# Velocity ceiling of a DMI-stabilised Néel wall

Dear colleague,

A field can drive a steadily moving Néel wall no faster than its chiral energy allows. When the interfacial Dzyaloshinskii–Moriya interaction (DMI) dominates the transverse anisotropy, the ceiling is

$$v_D=\frac{\pi\gamma|D|}{2M_s},$$

with neither the damping nor the wall width in it. Below I derive this for a model of your Pt/Co/Gd trilayer and then put in numbers.

## 1. Premises and conventions

**One magnetisation direction.** Let the Co moments point along the unit vector $\mathbf m$ and the Gd moments along $-\mathbf m$, locked by an isotropic exchange coupling. Let $t$ be the Co thickness. I write $M_1$ for the Co moment per film area divided by $t$, and $M_2<M_1$ for the Gd moment per film area divided by the same $t$. Both layers have the same gyromagnetic ratio $\gamma>0$.

The angular momentum per area is $-(M_1t/\gamma)\mathbf m$ in Co and $+(M_2t/\gamma)\mathbf m$ in Gd. In the sum of the two equations of motion the mutual exchange torques cancel, while the Gilbert damping torques add, since $\mathbf m\times\dot{\mathbf m}$ is unchanged by $\mathbf m\to-\mathbf m$. The pair therefore obeys one Landau–Lifshitz–Gilbert equation,

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad M_s=M_1-M_2,\qquad \alpha=\frac{\alpha_1M_1+\alpha_2M_2}{M_1-M_2},$$

where $\alpha_1,\alpha_2$ are the layers' own damping constants. The reduced magnetisation is the net $M_s$.

**Energy.** The film normal is $z$, the wall normal is $x$, and $\mathbf m$ depends on $x$ and time. All energies are divided by the same thickness $t$. The energy density is

$$w=A(\partial_x\mathbf m)^2+K_0(1-m_z^2)+Km_x^2+D(m_z\partial_xm_x-m_x\partial_xm_z)-M_sBm_z .$$

Here $K_0>0$ is the effective perpendicular anisotropy, $K\ge0$ is the transverse anisotropy that opposes a Néel wall, $D$ has the unit J/m², and $B\ge0$ is the applied field along $+z$. Reversing $B$ reverses the velocity.

**Rigid profile.** With $\mathbf m=(\sin\theta\cos\varphi,\sin\theta\sin\varphi,\cos\theta)$, I take

$$\theta(x,t)=2\arctan e^{(x-q)/\Delta},\qquad \varphi=\varphi(t),$$

with position $q(t)$, fixed width $\Delta$ and an angle $\varphi$ that is uniform across the wall. The up domain lies on the left. This profile satisfies $\partial_x\theta=\sin\theta/\Delta$.

## 2. Energy of the wall

For uniform $\varphi$ the DMI density becomes

$$D\cos\varphi\,(\cos^2\theta+\sin^2\theta)\,\partial_x\theta=D\cos\varphi\,\partial_x\theta .$$

As $\theta$ runs from $0$ to $\pi$, its integral is $\pi D\cos\varphi$, whatever the width.

Let $\varphi_0$ be the angle with $\cos\varphi_0=-\operatorname{sgn}D$, and set $\varphi=\varphi_0+\psi$. Then $\psi=0$ is the chirality favoured by DMI, and the DMI energy is $-\pi|D|\cos\psi$.

The remaining terms use $\int\sin^2\theta\,dx=2\Delta$ and $\int(\partial_x\theta)^2dx=2/\Delta$. A shift $dq$ turns a strip of width $dq$ from down to up and changes the Zeeman energy by $-2M_sB\,dq$. Up to a constant, the energy per wall area is

$$\sigma=\frac{2}{\Delta}\,A+2\Delta\,(K_0+K\cos^2\psi)-\pi|D|\cos\psi-2M_sBq .$$

At zero field,

$$\frac{\partial\sigma}{\partial\psi}=\pi|D|\sin\psi\,(1-2k\cos\psi),\qquad k=\frac{2\Delta K}{\pi|D|}.$$

For $k<1/2$ the bracket is positive, so $\psi=0$ is the one minimum on the circle. This is the condition for a DMI-stabilised Néel wall, and I keep it from here on. "DMI dominates" means the limit $k\to0$.

## 3. Equations for position and angle

In the local basis $(\mathbf m,\mathbf e_\theta,\mathbf e_\varphi)$ we have $\dot{\mathbf m}=\dot\theta\,\mathbf e_\theta+\sin\theta\,\dot\varphi\,\mathbf e_\varphi$. The effective field has the components

$$B_\theta=-\frac{1}{M_s}\frac{\delta\sigma}{\delta\theta},\qquad B_\varphi=-\frac{1}{M_s\sin\theta}\frac{\delta\sigma}{\delta\varphi}.$$

With $\mathbf m\times\mathbf e_\theta=\mathbf e_\varphi$ and $\mathbf m\times\mathbf e_\varphi=-\mathbf e_\theta$, the equation of motion splits into

$$\gamma B_\theta=\alpha\dot\theta-\sin\theta\,\dot\varphi,\qquad \gamma B_\varphi=\dot\theta+\alpha\sin\theta\,\dot\varphi .$$

In terms of the energy these read

$$\frac{\delta\sigma}{\delta\theta}=\frac{M_s}{\gamma}\left(\sin\theta\,\dot\varphi-\alpha\dot\theta\right),\qquad
\frac{\delta\sigma}{\delta\varphi}=-\frac{M_s}{\gamma}\sin\theta\left(\dot\theta+\alpha\sin\theta\,\dot\varphi\right).$$

I now project them onto the two motions that the rigid profile permits. For a shift, $\partial\theta/\partial q=-\sin\theta/\Delta$ and $\dot\theta=-\dot q\sin\theta/\Delta$, so

$$\frac{\partial\sigma}{\partial q}=\int\frac{\delta\sigma}{\delta\theta}\frac{\partial\theta}{\partial q}\,dx
=-\frac{2M_s}{\gamma}\left(\dot\psi+\frac{\alpha\dot q}{\Delta}\right).$$

For a rotation,

$$\frac{\partial\sigma}{\partial\psi}=\int\frac{\delta\sigma}{\delta\varphi}\,dx=\frac{2M_s}{\gamma}\left(\dot q-\alpha\Delta\dot\psi\right).$$

Inserting the derivatives of $\sigma$ from Section 2 gives

$$\dot\psi+\frac{\alpha\dot q}{\Delta}=\gamma B,\qquad
\dot q-\alpha\Delta\dot\psi=v_D\,g(\psi),\qquad g(\psi)=\sin\psi-k\sin2\psi,$$

with $v_D=\pi\gamma|D|/(2M_s)$. The first equation balances the push of the field; the second says that the wall advances as fast as the internal torque allows.

## 4. Steady motion and its limit

Steady motion means $\dot\psi=0$ and $\dot q=v$. Both equations must then hold together:

$$v=\frac{\gamma\Delta B}{\alpha}=v_D\,g(\psi).$$

The first equality makes $v$ grow linearly with the field. The second bounds it by the maximum of $g$.

To see which steady states are stable, eliminate $\dot q$:

$$(1+\alpha^2)\dot\psi=\gamma B-\frac{\alpha v_D}{\Delta}\,g(\psi).$$

For $\alpha>0$, a small deviation from a steady angle decays if $g'(\psi)>0$. Since $g'(0)=1-2k>0$, the wall at rest is stable. As the field is raised slowly, $\psi$ turns away from zero until $g'$ vanishes.

With $c=\cos\psi$, the condition $g'=0$ is

$$P(c)=4kc^2-c-2k=0 .$$

For $0<k<1/2$ we have $P(-1)=1+2k>0$, $P(0)=-2k<0$ and $P(1)=2k-1<0$. A quadratic with opposite signs at $\pm1$ has one root between them, and here it is negative:

$$c_m=-\frac{4k}{1+\sqrt{1+2(4k)^2}} .$$

The stable branch thus ends at $\psi_m=\arccos c_m$, at or beyond a quarter turn. Because $g$ is odd and has no other stationary point for $0<\psi<\pi$, this is its maximum on the circle. The ceiling is

$$v_{\max}=v_D\sqrt{1-c_m^2}\,(1-2kc_m).$$

For small $k$, $c_m=-2k+O(k^3)$. The square root is then $1-2k^2+O(k^4)$ and the bracket is $1+4k^2+O(k^4)$, so

$$v_{\max}=v_D\left[1+2k^2+O(k^4)\right].$$

The first-order correction vanishes because $\sin2\psi=0$ at $\psi=\pi/2$. In the DMI-dominated limit,

$$\boxed{\,v_{\max}\to v_D=\frac{\pi\gamma|D|}{2M_s}\,}$$

The stable velocities approach this value from below, and the limiting steady state sits at the threshold field

$$B_W=\frac{\alpha v_{\max}}{\gamma\Delta}\;\to\;\frac{\pi\alpha|D|}{2M_s\Delta}.$$

Above $B_W$ the right-hand side of the equation for $\dot\psi$ is positive at every angle, so $\psi$ keeps turning and no steady motion exists.

This shows where damping and width have gone. Damping sets the field at which the ceiling is reached, but it is absent from $v_{\max}$ at every $k$ considered here. The width enters $v_{\max}$ through $k$ and drops out as $k\to0$.

## 5. A second route to the prefactor

The factor $\pi/2$ can be checked without the wall energy. Set $K=0$ and look at the $z$ component of the equation of motion, integrated over $x$. A wall moving at $v$ with constant $\varphi$ gives $\int\dot m_z\,dx=2v$.

Exchange and damping torques have no $z$ component here, because $\mathbf m$, $\partial_x^2\mathbf m$ and $\dot{\mathbf m}$ lie in one plane containing $z$. The perpendicular anisotropy and the applied field act along $z$ and give no $z$ torque either. What remains is the DMI field. Varying $w$ gives its components

$$B_x=\frac{2D}{M_s}\partial_xm_z,\qquad B_y=0,\qquad B_z=-\frac{2D}{M_s}\partial_xm_x .$$

Since $(\mathbf m\times\mathbf B)_z=-m_yB_x$, with $u=(x-q)/\Delta$,

$$2v=\frac{2\gamma D}{M_s}\int m_y\,\partial_xm_z\,dx
=-\frac{2\gamma D}{M_s}\sin\varphi\int_{-\infty}^{\infty}\frac{du}{\cosh^3u}
=-\frac{\pi\gamma D}{M_s}\sin\varphi .$$

With $\sin\varphi=-\operatorname{sgn}(D)\sin\psi$ this is $v=v_D\sin\psi$, the same law with the same ceiling.

## 6. Numbers for a model Pt/Co/Gd trilayer

All material parameters here are assumed, so the results belong to the model rather than to a particular film:

- Co contribution $M_1$: 1.2 × 10⁶ A/m
- opposing Gd contribution $M_2$: 6 × 10⁵ A/m
- DMI strength $|D|$: 8 × 10⁻⁴ J/m²
- common $g$-factor: 2
- wall width $\Delta$: 5 nm
- transverse anisotropy $K$: 10⁴ J/m³
- damping constant $\alpha$ of the coupled pair: 0.2

The net magnetisation is $M_s=M_1-M_2=$ 6.00 × 10⁵ A/m. With $\gamma=g\mu_B/\hbar=$ 1.759 × 10¹¹ rad/(s T), the DMI-dominated ceiling is

$v_D=$ **368 m/s**.

With the same $|D|$ but no opposing Gd moment, it would be 184 m/s. The gain is the factor $M_1/M_s=$ 2.0.

The dominance condition can be checked directly. The parameters give $k=$ 0.040, below the stability limit. The full expression for $v_{\max}$ exceeds $v_D$ by 0.31 per cent, and the limiting angle is $\psi_m=$ 94.5°. The wall reaches this ceiling at $B_W=$ 84.0 mT. In this model, doubling $\alpha$ at fixed $M_s$, $|D|$, $K$ and $\Delta$ doubles that field and leaves the ceiling velocity unchanged.

The plot below shows the ceiling velocity against the transverse anisotropy $K$, from zero to just below the stability limit $k=1/2$, with $|D|$, $M_s$ and $\Delta$ held at the values above. The full $v_{\max}$ leaves the DMI-dominated value $v_D$ with zero slope, so a weak transverse anisotropy hardly changes the ceiling. The quadratic approximation follows this initial rise but overestimates the ceiling at larger $K$.

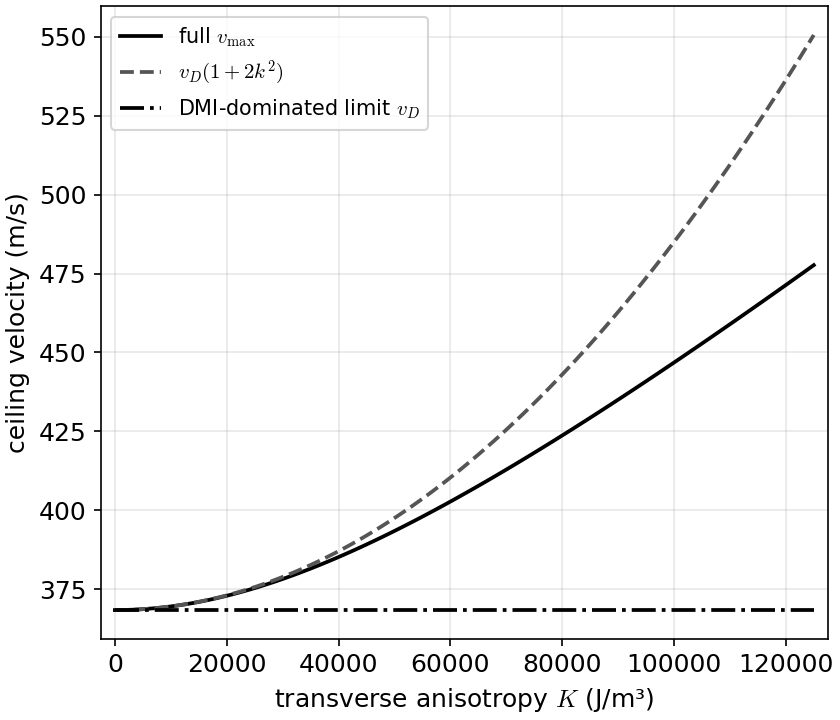

